# How a conducting wall changes a dispersion pair potential

Two CH$_4$ molecules lie above graphite. How does their attraction respond when they are raised, stood upright, placed over a slower conductor, or pulled far apart?

## Model

The molecules A and B are identical, isotropic, ground-state point dipoles at zero temperature. Their polarizability volume at imaginary frequency is $\alpha(i\xi)=\alpha_0/(1+\xi^2/\omega_0^2)$. The wall fills $z<0$, and A is no lower than B. To lowest order in the polarizabilities, the energy that depends on both molecules is the Casimir–Polder integral

$$U=-\frac{\hbar}{2\pi}\int_0^\infty \alpha^2\,\mathrm{Tr}\,(TT^{\mathsf T})\,d\xi ,$$

where $T\mathbf p/4\pi\varepsilon_0$ is the field at A of a dipole $\mathbf p$ at B. In free space, at separation $\mathbf R=R\,\mathbf n$, this Green tensor is

$$T_0(\mathbf R)=\frac{e^{-x}}{R^3}\left[\ell\,\mathbf{nn}-t\,(1-\mathbf{nn})\right],\qquad \ell=2(1+x),\quad t=1+x+x^2,\quad x=\frac{\xi R}{c}.$$

A perfect mirror adds an image dipole $M\mathbf p$, with $M=\mathrm{diag}(-1,-1,1)$. Hence $T=T_0(\mathbf R)+T_0(\mathbf R')M$, where $\mathbf R'=R'\mathbf n'$ runs from the image of B to A.

For $R'\ll c/\omega_0$ we set $x=0$. A wall of local permittivity $\varepsilon(i\xi)$ then weights the image by $r=(\varepsilon-1)/(\varepsilon+1)$; a perfect mirror has $r=1$. Let $\varphi$ and $\varphi'$ be the angles of $\mathbf R$ and $\mathbf R'$ to the wall plane, so that $\mathbf n\cdot\mathbf n'=\cos(\varphi-\varphi')$ and $\mathbf n\cdot M\mathbf n'=-\cos(\varphi+\varphi')$. The trace splits into direct, cross and image terms:

$$\mathrm{Tr}\,(TT^{\mathsf T})=\frac{6}{R^6}-r\,\frac{2+3\cos2\varphi+3\cos2\varphi'}{R^3R'^3}+\frac{6r^2}{R'^6}.$$

The direct term integrates to $U_{\rm free}=-\tfrac34\hbar\omega_0\alpha_0^2/R^6$. With $s=R/R'$ and $\rho_k=\int\alpha^2r^k d\xi\big/\int\alpha^2d\xi$,

$$f\equiv\frac{U}{U_{\rm free}}=1-\frac{\rho_1s^3}{6}\,(2+3\cos2\varphi+3\cos2\varphi')+\rho_2s^6. \tag{1}$$

The last two terms are McLachlan's substrate-mediated contribution; $f<1$ means weakened attraction.

## Reference case

A flat pair at height $z$ has $R'^2=R^2+4z^2$, $\varphi=0$ and $\cos\varphi'=s$, so

$$f=1-\rho_1K+\rho_2s^6,\qquad K=\frac{s^3}{3}+s^5. \tag{2}$$

We choose $R=\sqrt3\,a$ = 4.26 Å, using the graphite lattice constant $a$ = 2.461 Å (compiled value, Wikipedia). We assume a perfect mirror, $z$ = 2.0 Å, $\alpha_0$ = 2.5 Å³ and $\hbar\omega_0$ = 15 eV, so all results belong to this model.

Here $R'$ = 5.85 Å is much less than $c/\omega_0$ = 13.2 nm, and $s$ = 0.729. The wall changes the energy from −11.7 meV to −9.55 meV, a reduction of the attraction by 18.5%.

## Change 1: double the height

**Prediction.** For a perfect mirror, Eq. (2) gives $df/ds=-s^2(1-s)(6s^2+s+1)$, which is negative for $0<s<1$. Raising the pair lowers $s$, so the attraction recovers. In $1-f=s^3(\tfrac13+s^2-s^3)$ the bracket stays between $1/3$ and $13/27$, so we estimate the size from $s^3$. As $s$ falls to 0.470, the reduction should shrink to about 5.0%.

**Calculation.** Equation (2) gives a reduction of 4.68% and $U$ = −11.2 meV.

## Change 2: stand the pair upright

Keep $R$ and the height of B, and place A directly above B, so that $s=R/(R+2z)$.

**Prediction.** The image reinforces the axial field component, of weight 4 in the direct trace, and opposes the two transverse components, of weight 1 each. The cross term becomes $2(4-1-1)s^3/6=2s^3/3$, which is attractive. The image term is attractive too, so the attraction should exceed its free value by at least 9.2%.

**Calculation.** With $\varphi=\varphi'=\pi/2$, Eq. (1) gives $f=1+\tfrac23s^3+s^6$ = 1.11 and $U$ = −13.0 meV.

## Change 3: slow the wall's response

Return to the reference geometry and assume a lossless Drude wall, $\varepsilon=1+2\omega_s^2/\xi^2$, with $\hbar\omega_s$ = 10 eV. Then $r=\omega_s^2/(\omega_s^2+\xi^2)$ lies between 0 and 1.

**Prediction.** Both wall terms shrink, and $f$ changes by $(1-\rho_1)K-(1-\rho_2)s^6$. Since $1-r^2\le2(1-r)$, this change is positive if $K>2s^6$, which holds here: $K$ = 0.335 and $2s^6$ = 0.301. Since $\rho_2\le\rho_1$, the reduction $1-f$ keeps at least the fraction $\rho_1$ of its reference value.

**Calculation.** With $\eta=\omega_s/\omega_0$, the frequency integrals give

$$\rho_1=\frac{\eta(\eta+2)}{(1+\eta)^2},\qquad \rho_2=\frac{\eta(\eta^2+3\eta+1)}{(1+\eta)^3},$$

or 0.640 and 0.496. The reduction is 14.0%, between the predicted bounds of 11.8% and 18.5%.

## Change 4: pull the pair apart

Restore the perfect mirror and take the limit $z/R\to0$, with $z$ the height of B. Then $\mathbf R'\to\mathbf R$ and $T=T_0(1+M)$: the image cancels the parallel dipole components and doubles the normal one. Apart from the factor $e^{-2x}/R^6$, the trace is $4t^2$ for a flat pair, $4\ell^2$ for an upright pair and $2t^2+\ell^2$ in free space.

**Prediction.** Without retardation $t=1$ and $\ell=2$, so $f_{\rm flat}=2/3$ and $f_{\rm upright}=8/3$. The ratio $t/\ell$ grows with $x$, so retardation raises $f_{\rm flat}$ and lowers $f_{\rm upright}$. For $R\gg c/\omega_0$ we replace $\alpha$ by $\alpha_0$. The integrals $\int_0^\infty e^{-2x}t^2dx=13/4$ and $\int_0^\infty e^{-2x}\ell^2dx=5$ then give

$$f_{\rm flat}=\frac{26}{23},\qquad f_{\rm upright}=\frac{40}{23}.$$

The wall's effect on the flat pair must therefore change sign at an intermediate separation.

**Calculation.** Keeping the frequency dependence of $\alpha$,

$$f_{\rm flat}=\frac{4\int_0^\infty\alpha^2e^{-2x}t^2\,d\xi}{\int_0^\infty\alpha^2e^{-2x}(2t^2+\ell^2)\,d\xi},\qquad f_{\rm upright}=4-2f_{\rm flat}.$$

Numerical integration puts the sign change, $f_{\rm flat}=1$, at $R$ = 38.7 nm. At $R$ = 100 nm it gives $f_{\rm flat}$ = 1.10 and $f_{\rm upright}$ = 1.81, so at this separation the mirror strengthens the attraction in both orientations.

Compared with the same pair in free space, an upright pair attracts more strongly at every separation, while a flat pair does so only beyond $R$ = 38.7 nm. The plot shows both ratios against $R$ for a perfect mirror, with $z/R\to0$ and $\hbar\omega_0$ = 15 eV. As retardation sets in, $f_{\rm flat}$ rises from near $2/3$ toward $26/23$, and $f_{\rm upright}$ falls from near $8/3$ toward $40/23$.

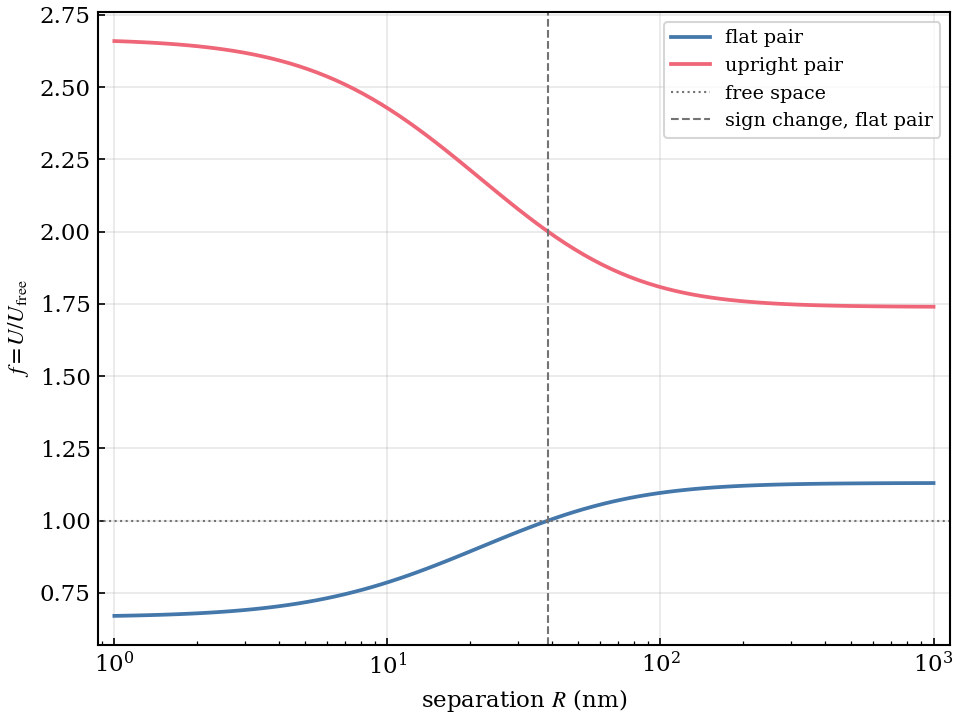

